**How do I choose the width δ in the tanh model of a saturated ferroelectric loop?**

I am modelling a memory capacitor with a Bi₃.₂₅La₀.₇₅Ti₃O₁₂ film. I write the two branches of its saturated loop as Ps tanh((E ∓ Ec)/(2δ)). I can choose the saturation polarization Ps, the remanent polarization Pr and the coercive field Ec, but δ is left over. Which δ makes the branches pass through ∓Pr at zero field? And what do the steepest slope, the loss per cycle and the drive voltage needed to close the loop then come to?

**Answer**

δ is not free: Ps, Pr and Ec fix it. The problems below build this up one piece at a time, and the last one treats your film.

Conventions: E and P are the components of field and polarization along the film normal. P is the switching part of the polarization. The displacement is D = κε₀E + P, with a constant κ for the linear response. The parameters obey 0 < Pr < Ps, Ec > 0 and δ > 0, and I abbreviate r = Pr/Ps. The arrow ↑ marks the branch followed while E rises, ↓ the one followed while E falls:

P↑(E) = Ps tanh((E − Ec)/(2δ))
P↓(E) = Ps tanh((E + Ec)/(2δ))

**Problem 1. Where do the branches cross P = 0, and how are they related?**

Solution. The hyperbolic tangent vanishes only where its argument does. So P↑ crosses zero at E = +Ec and P↓ at E = −Ec. Both tend to ±Ps as E → ±∞.

Since tanh is odd,

P↑(−E) = −Ps tanh((E + Ec)/(2δ)) = −P↓(E).

Each branch is the other one rotated by half a turn about the origin. A value of P imposed on one branch at E = 0 therefore holds for the other with the opposite sign.

**Problem 2. Find the δ for which P↑(0) = −Pr and P↓(0) = +Pr.**

Solution. By Problem 1 one condition is enough. At E = 0 the falling branch gives

Ps tanh(Ec/(2δ)) = Pr, so Ec/(2δ) = artanh r.

With artanh r = ½ ln((1 + r)/(1 − r)), the factors of 2 cancel:

δ = Ec / ln((1 + Pr/Ps)/(1 − Pr/Ps)).

The rising branch now has three fixed points. It passes −Pr at E = 0 and zero at E = Ec. At E = 2Ec its argument is Ec/(2δ), so there it passes +Pr.

**Problem 3. How steep is a branch at its steepest point?**

Solution. Differentiate the rising branch:

dP↑/dE = (Ps/(2δ)) sech²((E − Ec)/(2δ)).

The factor sech² has its maximum, 1, at zero argument. The peak slope is therefore

S = Ps/(2δ), reached at E = +Ec on the rising branch and at E = −Ec on the falling one.

At E = 0 the argument has magnitude artanh r, and sech² = 1 − tanh² gives the slope S(1 − r²).

Compare S with the mean slope between E = 0 and E = 2Ec. There P rises by 2Pr, so the mean slope is Pr/Ec. Inserting δ from Problem 2 gives S = Ps artanh(r)/Ec, hence

S/(Pr/Ec) = artanh(r)/r.

This ratio exceeds 1, because artanh r starts at zero and has the derivative 1/(1 − r²) > 1 for 0 < r < 1.

**Problem 4. What energy per unit volume does the fully saturated loop dissipate in one cycle?**

Solution. The source delivers the work ∮E dD per unit volume. The linear part contributes κε₀∮E dE = 0, which leaves ∮E dP. In a periodic cycle the internal energy returns to its starting value, so this work leaves as heat.

Take the branches between −Em and +Em and close the curve with vertical steps at both ends. Since ∮d(EP) = 0, we have ∮E dP = −∮P dE. The vertical steps have dE = 0 and drop out of the last integral. What remains is the enclosed area

A(Em) = ∫ (P↓ − P↑) dE, from −Em to +Em.

An antiderivative of tanh(x/(2δ)) is 2δ ln cosh(x/(2δ)). The two limits contribute equally, and

A(Em) = 4δPs ln[ cosh((Em + Ec)/(2δ)) / cosh((Em − Ec)/(2δ)) ].

Now write cosh x = ½eˣ(1 + e⁻²ˣ) in both places:

A(Em) = 4PsEc + 4δPs ln[ (1 + e^(−(Em + Ec)/δ)) / (1 + e^(−(Em − Ec)/δ)) ].

The last logarithm is negative and vanishes as Em → ∞. The area thus approaches its limit from below, and the fully saturated loop has

w = 4PsEc.

The width δ has dropped out. A rectangle of width 2Ec and height 2Ps has the same area. Putting Pr in place of Ps would make the result too small by the factor r.

**Problem 5. At what field Em have the branches closed to a chosen fraction g of their opening at E = 0?**

Solution. The opening is G(Em) = P↓(Em) − P↑(Em), and G(0) = 2Pr. Use

tanh a − tanh b = sinh(a − b)/(cosh a cosh b)

together with 2 cosh a cosh b = cosh(a + b) + cosh(a − b). Here a + b = Em/δ and a − b = Ec/δ, so

G(Em) = 2Ps sinh(Ec/δ) / (cosh(Em/δ) + cosh(Ec/δ)).

Problem 2 says e^(Ec/δ) = (1 + r)/(1 − r). This gives sinh(Ec/δ) = 2r/(1 − r²) and cosh(Ec/δ) = (1 + r²)/(1 − r²). Setting G = 2gPr and solving,

cosh(Em/δ) = (2/g − 1 − r²)/(1 − r²).

For 0 < g < 1 the right side is larger than 1, so there is one positive solution Em. As a check, g = 1 gives cosh(Em/δ) = 1 and Em = 0.

**Problem 6. Apply all this to the Bi₃.₂₅La₀.₇₅Ti₃O₁₂ film.**

Take a model film with these assumed parameters: Ps = 0.16 C/m², Pr = 0.12 C/m², Ec = 50000 V/cm and thickness t = 200 nm. The field is taken as uniform between parallel electrodes, E = V/t. Find δ, the peak slope, the loss per cycle, and the voltage at which the opening has shrunk to the fraction g = 0.01 of 2Pr.

Solution.

*Width.* The ratio is r = 0.750, and Problem 2 gives

δ = 2.57 × 10⁴ V/cm.

Putting this back, P↑(0) = −0.120 C/m², which is −Pr as required.

*Slope.* The polarization crosses zero at the voltages ±Ect = ±1.00 V. There the slope is S = Ps/(2δ), or in units of ε₀

S/ε₀ = 3520.

This is 1.30 times the mean slope Pr/Ec. Since dP/dV = (dP/dE)/t, switching adds a peak differential capacitance per electrode area of

S/t = 0.156 F/m².

The linear term κε₀/t comes on top of it.

*Loss.* The fully saturated loop dissipates

w = 4PsEc = 3.20 J/cm³ per cycle,

or wt = 0.640 J/m² of electrode area.

*Drive.* Problem 5 gives Em = 1.75 × 10⁵ V/cm, which is a voltage amplitude of

Emt = 3.50 V.

By Problem 4, the part of the saturated loop between −Em and +Em holds the fraction 0.996 of the full area 4PsEc.

The voltage V = Et is varied along the horizontal axis, and the two branches are plotted for fixed Ps = 0.16 C/m², Pr = 0.12 C/m², Ec = 50000 V/cm and t = 200 nm. The rising branch passes through −Pr and the falling one through +Pr at zero voltage, as the choice of δ demands. They cross P = 0 at ±1.00 V and have almost merged at ±3.50 V.

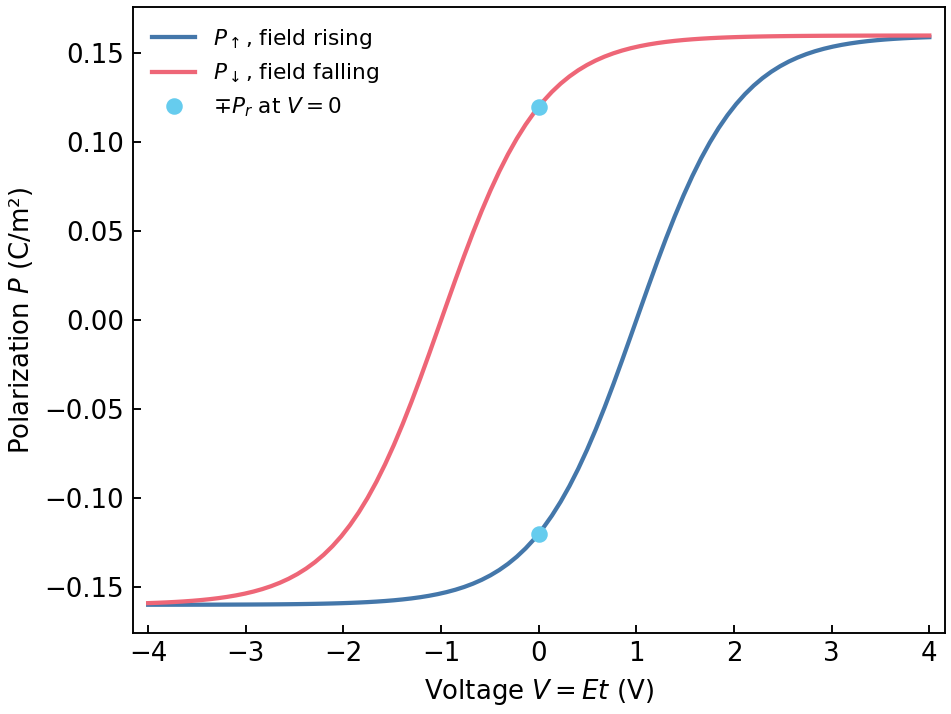

These numbers belong to the model film with the parameters assumed above. For another choice of Ps, Pr and Ec, compute δ first: the slope and the closing voltage depend on it, while the saturated loss does not.